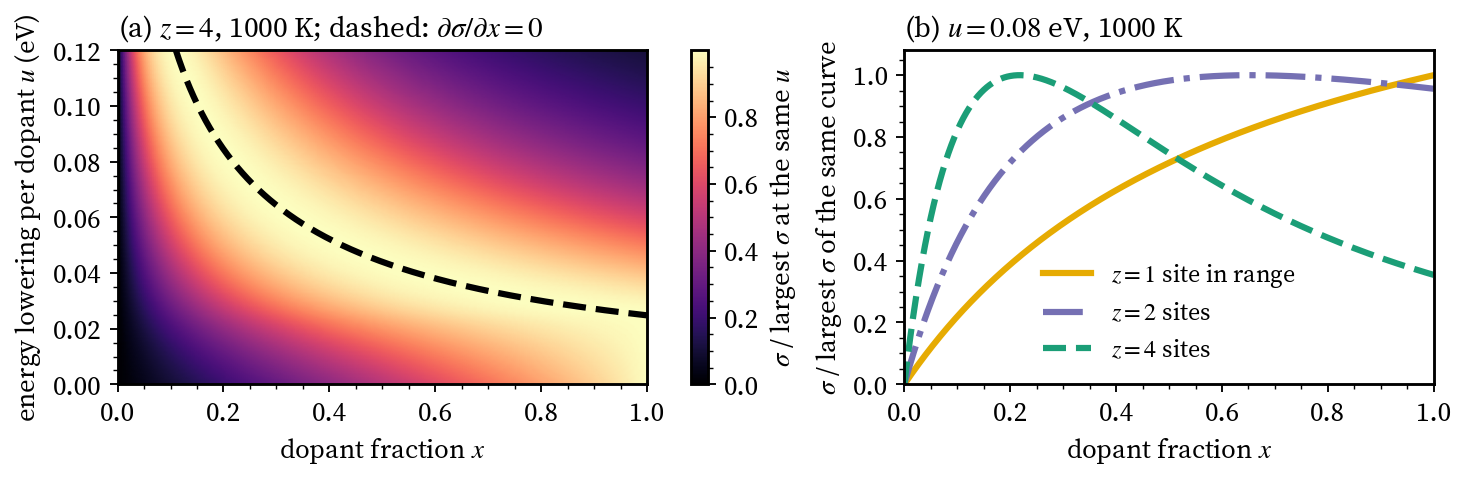

Put trivalent dopants into a fluorite oxide such as ceria and each pair of them creates one oxygen vacancy, the carrier of the ionic current. The dopants also attract vacancies and hold them back. Many people expect that this trapping alone must eventually make the conductivity $\sigma$ fall. The yellow curve in panel (b) says otherwise: its dopants trap just as strongly as those of the other two curves, yet it rises all the way.

Its shape is familiar from the Langmuir isotherm, $\theta = Kp/(1+Kp)$: a linear start, then a bend towards a plateau. In this hopping model with randomly placed dopants and independent vacancies,

$$\sigma \propto \frac{x}{(1+cx)^z}, \qquad c = e^{u/kT}-1,$$

where $x$ is the dopant fraction, $u$ the energy by which one dopant deepens a vacancy site, and $z$ the number of cation sites within range. For $z=1$ this is Langmuir's formula, though for another reason. Langmuir's surface runs out of empty sites; here, the average waiting time between jumps grows with doping, but never faster than the number of carriers.

**What changes with more neighbours** is the power. Each cation site in range multiplies the average waiting time by the same factor, $1+cx$, so the yellow curve can predict the green one. Between $x=0.5$ and $x=1$, yellow climbs from about 0.72 to 1, a factor of 1.39. The carriers doubled, so the waiting time grew by $2/1.39\approx1.44$. With four sites in range it grows by $1.44^4\approx4.3$, and $\sigma$ should change by $2/4.3\approx0.47$. Read the green curve at the same two compositions and take the ratio. (Compare ratios only within a curve, since each is scaled to its own maximum.)

The peaks follow the same rule. Setting the slope to zero gives

$$x^*=\frac{1}{(z-1)c},$$

so the green peak should lie at one third of the composition of the blue one. For $z=1$ there is no peak at any binding strength.

**What carries over, even at $z=4$,** is that trapping can still fail to produce a maximum. In panel (a), follow the dashed line of optimum compositions to the right-hand edge. Below the $u$ where it leaves, $\sigma$ rises up to $x=1$. That threshold is less than a third of $kT$, which is 0.086 eV here, so quite weak attraction is enough when four sites act together. In a real oxide the solubility limit may end the curve before its peak.

A measured maximum therefore doesn't follow from binding alone. Within this model, it needs sites where several dopants can act on one vacancy. Outside it, dopants that raise the barriers between sites could also bend the curve down, and the shape alone need not tell the two apart.